Question

I map the potential of an argon magnetron discharge with a flat, heated emissive probe. The electron temperature at my first position is 4 eV. The probe emits so strongly that the electric field at its surface has dropped to zero, and I record its floating potential. Is that reading the plasma potential? If not, how do I correct it, and does the correction matter for a map?

Answer

The reading is not the plasma potential. In the limit of heavy ions the surface floats 1.025 Te/e below the sheath edge. With the mass of argon and Te = 4 eV, the model below gives 4.05 V below the sheath edge and 6.36 V below the bulk plasma. The chain of problems derives these numbers and then corrects two readings.

Premises and conventions

• Te is an energy, e > 0 is the elementary charge, m is the electron mass and M the mass of a singly charged ion.
• The probe is a plane. Its face is normal to the local magnetic field, so the magnetic force has no component along the normal x. There are no collisions in the sheath.
• The potential is zero at the sheath edge and equals −χTe/e inside the sheath, with χ ≥ 0. At the probe surface χ = ψ.
• Plasma electrons have the Boltzmann density throughout the sheath. The flux that the surface collects is the flux of those electrons in a full Maxwellian at the edge that can climb the barrier.
• Emitted electrons leave the surface at rest, cross the sheath and do not return.
• Ions are cold and enter along x with speed u0. Their entry energy is written as Mu0²/2 = ηTe.
• The sheath edge is quasineutral. Densities there carry the index 0: ne0 for plasma electrons, nb0 = β ne0 for emitted electrons, and ni0 = (1 + β) ne0 for ions.

Problem 1. The three densities

Find the densities of ions, plasma electrons and emitted electrons as functions of χ.

Solution

An ion gains the energy χTe between the edge and the point χ, so its speed is u = u0 √(1 + χ/η). The ion flux ni u is constant, which gives

ni/ne0 = (1 + β)(1 + χ/η)^(−1/2).

The plasma electrons follow

ne/ne0 = exp(−χ).

An emitted electron starts at rest at χ = ψ. At the point χ it has the kinetic energy mv²/2 = (ψ − χ)Te. Its flux is constant too, so its density varies as 1/v:

nb/ne0 = β(1 − χ/ψ)^(−1/2).

This density diverges at the surface, where v = 0. Its integral over χ stays finite. With z = ψ − χ,

∫₀^ψ (1 − χ/ψ)^(−1/2) dχ = √ψ ∫₀^ψ z^(−1/2) dz = 2ψ.

The charge density divided by e ne0 is therefore

r(χ) = (1 + β)(1 + χ/η)^(−1/2) − exp(−χ) − β(1 − χ/ψ)^(−1/2).   (1)

Quasineutrality at the edge is contained in it, since r(0) = 0.

Problem 2. How much must a floating surface emit?

Find β from the condition of zero net current, first for any ion mass and then for M/m → ∞.

Solution

A plasma electron reaches the surface if its normal speed at the edge exceeds √(2ψTe/m). Measure v in units of √(Te/m). The collected flux is then

Γe = ne0 √(Te/m) ∫ v exp(−v²/2)/√(2π) dv, from v = √(2ψ) to ∞,

Γe = ne0 √(Te/(2πm)) exp(−ψ).

The emitted electrons arrive at the sheath edge with speed √(2ψTe/m), so their flux is

Γb = β ne0 √(2ψTe/m).

The ion flux is

Γi = (1 + β) ne0 √(2ηTe/M).

A floating surface draws no net current. Collected electrons carry negative charge in, emitted electrons carry negative charge out, and ions carry positive charge in. Hence Γe = Γb + Γi. Division by ne0 √(2ψTe/m) gives

β = exp(−ψ)/(2√(πψ)) − (1 + β) √(ηm/(Mψ)).   (2)

For M/m → ∞ at fixed η and ψ the last term vanishes:

β = exp(−ψ)/(2√(πψ)).   (3)

In this limit every collected electron is balanced by an emitted one.

Problem 3. The emission-modified Bohm speed

Find the marginal ion speed at the sheath edge when emitted electrons are present there.

Solution

With λ² = ε0Te/(ne0 e²), Poisson's equation for χ reads

λ² d²χ/dx² = r(χ).   (4)

Near the edge r(χ) ≈ r′(0)χ. A negative r′(0) would make χ oscillate in space, so a monotonic sheath needs r′(0) ≥ 0. Differentiating (1) gives

r′(0) = 1 − β/(2ψ) − (1 + β)/(2η).

The Bohm speed belongs to the marginal case r′(0) = 0, which means

η = (1 + β)/(2 − β/ψ),   (5)

u0 = √(2ηTe/M) = √(Te/M) · √[(1 + β)/(1 − β/(2ψ))].

For 0 < β < 2ψ the numerator under the second root is larger than 1 and the denominator is smaller than 1. Emission thus raises the Bohm speed above √(Te/M). One part of the rise comes from the extra ions that neutralise the emitted electrons. The other part comes from the emitted density, which grows towards the surface while the plasma-electron density falls.

In the marginal case the leading term of r is r″(0)χ²/2, where

r″(0) = 3(1 + β)/(4η²) − 1 − 3β/(4ψ²).   (6)

If r″(0) > 0, equation (4) with this leading term has the solution χ = 12λ²/(r″(0)x²), with x counted from a suitable origin towards the plasma. Both χ and dχ/dx go to zero as x/λ → ∞. This fixes the boundary condition at the sheath edge: zero potential and zero field.

Problem 4. Zero field at the surface

Turn the condition of zero surface field into an equation for ψ.

Solution

Multiply (4) by dχ/dx and integrate from the edge, where χ and dχ/dx vanish:

(λ²/2)(dχ/dx)² = S(χ), with S(χ) = ∫₀^χ r(χ′) dχ′.   (7)

The integral of (1) is

S(χ) = 2η(1 + β)[√(1 + χ/η) − 1] − [1 − exp(−χ)] − 2βψ[1 − √(1 − χ/ψ)].

The field vanishes at the surface when S(ψ) = 0:

2η(1 + β)[√(1 + ψ/η) − 1] = 1 − exp(−ψ) + 2βψ.   (8)

Each term has a mechanical meaning. The left side is the momentum flux that the ions gain in the sheath, in units of ne0Te. The term 1 − exp(−ψ) is the drop in plasma-electron pressure. The term 2βψ is the momentum flux that the emitted electrons carry out at the edge. With no field at either end, there is no net electric force on the charge between them, and the terms must balance.

Problem 5. The heavy-ion limit

Solve for ψ when M/m → ∞.

Solution

Equation (3) gives β as a function of ψ, and (5) then gives η. What remains is (8), one equation in one unknown. Let D(ψ) be its left side minus its right side. Two trial values give

ψ = 1/2:   D = −0.0881
ψ = 2:   D = 0.309

D is continuous on this interval and changes sign, so there is a root between the two values. Numerical root finding gives

ψ = 1.025, with β = 0.0999 and η = 0.578.

The floating surface therefore lies 1.025 Te/e below the sheath edge. Neither the plasma density nor the ion mass enters this number. The density has dropped out because every flux and every charge density is proportional to ne0. The ion mass has dropped out because the ion flux vanishes in the limit, while η is an energy ratio.

Problem 6. Does the solution describe a monotonic sheath?

Equation (8) fixes the field at the two ends. Show that S(χ) > 0 everywhere between them, so that (7) gives a real field that does not change sign.

Solution

Let g(χ) = exp(χ) r(χ), which has the same sign as r. Its derivative is g′ = exp(χ) h, where, with Y = η + χ and Z = ψ − χ,

h = (1 + β)√η [Y^(−1/2) − Y^(−3/2)/2] − β√ψ [Z^(−1/2) + Z^(−3/2)/2].

The second derivative of h is

h″ = (3/4)(1 + β)√η Y^(−7/2)(Y − 5/2) − (3/4)β√ψ Z^(−7/2)(Z + 5/2).

The largest value of Y is η + ψ = 1.60, which is below 5/2. Both terms of h″ are then negative, and h is concave.

At the edge h(0) = r(0) + r′(0) = 0. The slope there is h′(0) = r″(0), and (6) gives r″(0) = 1.40, a positive number. Towards the surface h → −∞. A concave function with these properties is first positive and then negative, with one change of sign.

It follows that g rises from zero and then falls to −∞. The charge density r is thus positive in the outer part of the sheath and negative near the surface. S rises from S(0) = 0 and then falls to S(ψ) = 0, so it is positive in between. The sheath is monotonic, and its electrons and ions move as Problem 1 assumed.

The ion density lies above the total electron density in the outer part of the sheath and drops below it near the surface, where the emitted electrons pile up. The curves are the densities of Problem 1 in units of ne0, plotted against χ in the heavy-ion limit with ψ = 1.025, β = 0.0999 and η = 0.578. They stop just short of the surface, because the emitted density diverges there.

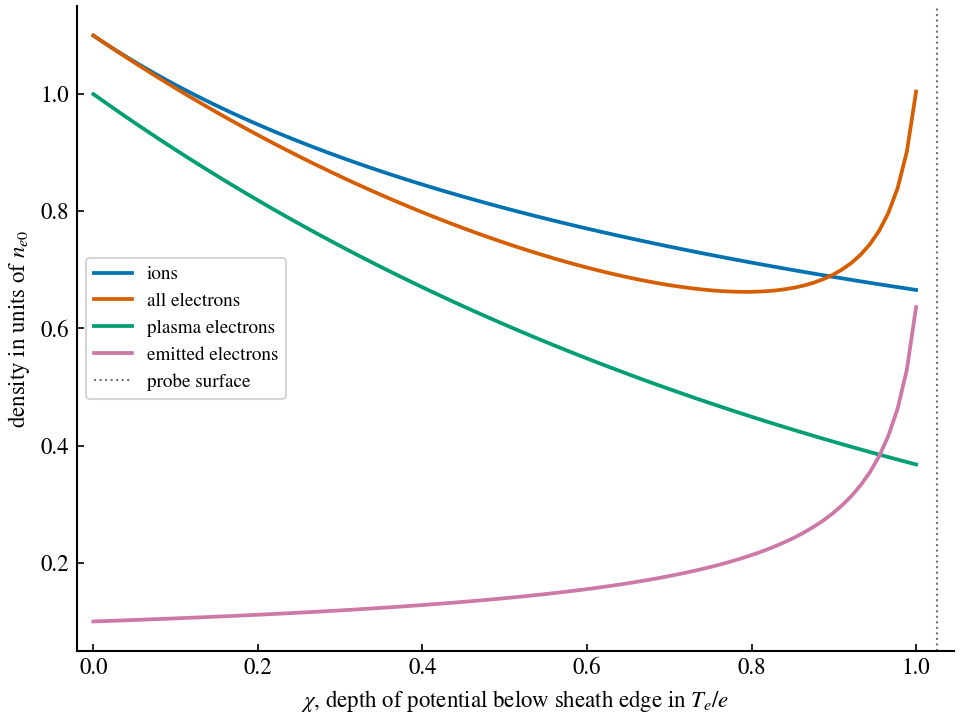

Problem 7. The finite mass of argon

Repeat the calculation for argon ions with M = 39.95 amu.

Solution

Now the ion flux in (2) stays. With (5) inserted, the equation for β becomes

β = exp(−ψ)/(2√(πψ)) − (1 + β)^(3/2) √[(m/M)/(2ψ − β)].   (9)

For given ψ, start with the heavy-ion value of β on the right side and substitute the result repeatedly. Equations (5) and (8) then fix ψ as before:

ψ = 1.012, β = 0.0988, η = 0.578.

The finite mass lowers the sheath drop from 1.025 Te/e to 1.012 Te/e. The ions now carry part of the current that balances the collected electrons, so the surface emits fewer electrons than it collects. The ratio is Γb/Γe = 0.970.

The proof of Problem 6 holds here as well: η + ψ = 1.59 is below 5/2, and r″(0) = 1.40 is positive.

Problem 8. From the sheath edge to the bulk plasma

The potential wanted for a map is that of the bulk plasma, Vp. Assume that the ions start from rest there and fall to the sheath edge without collisions. How far below Vp does the probe float?

Solution

The magnetic force does no work, so the entry energy ηTe of an ion equals the potential energy it has lost. The edge therefore lies ηTe/e below the bulk. Adding the sheath drop gives, for a floating reading Vf,

Vp = Vf + K Te/e, with K = ψ + η.   (10)

For argon K = 1.59. In the heavy-ion limit the same sum is 1.60.

Problem 9. Mapping the argon magnetron

At position 1 the electron temperature is 4 eV and the probe floats at 12.0 V against the grounded chamber. At position 2, a distance of 20 mm further along the s axis, the temperature is 3 eV and the reading is 13.2 V. The premises above hold at both positions.

(a) Find the offsets at position 1 and the speed at which ions enter the sheath.
(b) Find the emitted current density there for an assumed plasma-electron density of 10¹⁷ m⁻³ at the sheath edge.
(c) Find both plasma potentials and the mean electric field between the positions.
(d) How far does an error of 0.5 eV in Te shift a corrected potential?

Solution

(a) The drop across the sheath is ψTe/e = 4.05 V. In the heavy-ion limit it would be 4.10 V. The drop between bulk and sheath edge adds ηTe/e = 2.31 V, and the total offset is 6.36 V. The ions enter the sheath at u0 = √(2ηTe/M) = 3.34 km/s, compared with √(Te/M) = 3.11 km/s.

(b) The emitted current density is

Jb = eΓb = eβne0 √(2ψTe/m) = 0.189 A/cm².

It is proportional to the assumed density. The offset in volts does not depend on that density.

(c) Equation (10) gives

Position 1:   Vf = 12.0 V,   K Te/e = 6.36 V,   Vp = 18.36 V
Position 2:   Vf = 13.2 V,   K Te/e = 4.77 V,   Vp = 17.97 V

The mean field along s is minus the potential difference divided by the distance. The raw readings give −60 V/m, and the corrected potentials give 19.5 V/m. The correction reverses the field. The raw map would say that the potential rises from position 1 to position 2, while the plasma potential falls.

The reason is visible in the difference of (10) between the two positions:

Vp2 − Vp1 = (Vf2 − Vf1) + K(Te2 − Te1)/e.

With equal temperatures the offset cancels from every potential difference, and the raw map has the right fields with a common shift. With unequal temperatures, the map needs Te at each position.

(d) The shift is K times the error in Te divided by e, which is 0.795 V.

So, for your map: record Vf and Te together at each position, and add 1.59 Te/e to get the bulk plasma potential under the premises above. If you want the potential of the sheath edge instead, add 1.012 Te/e.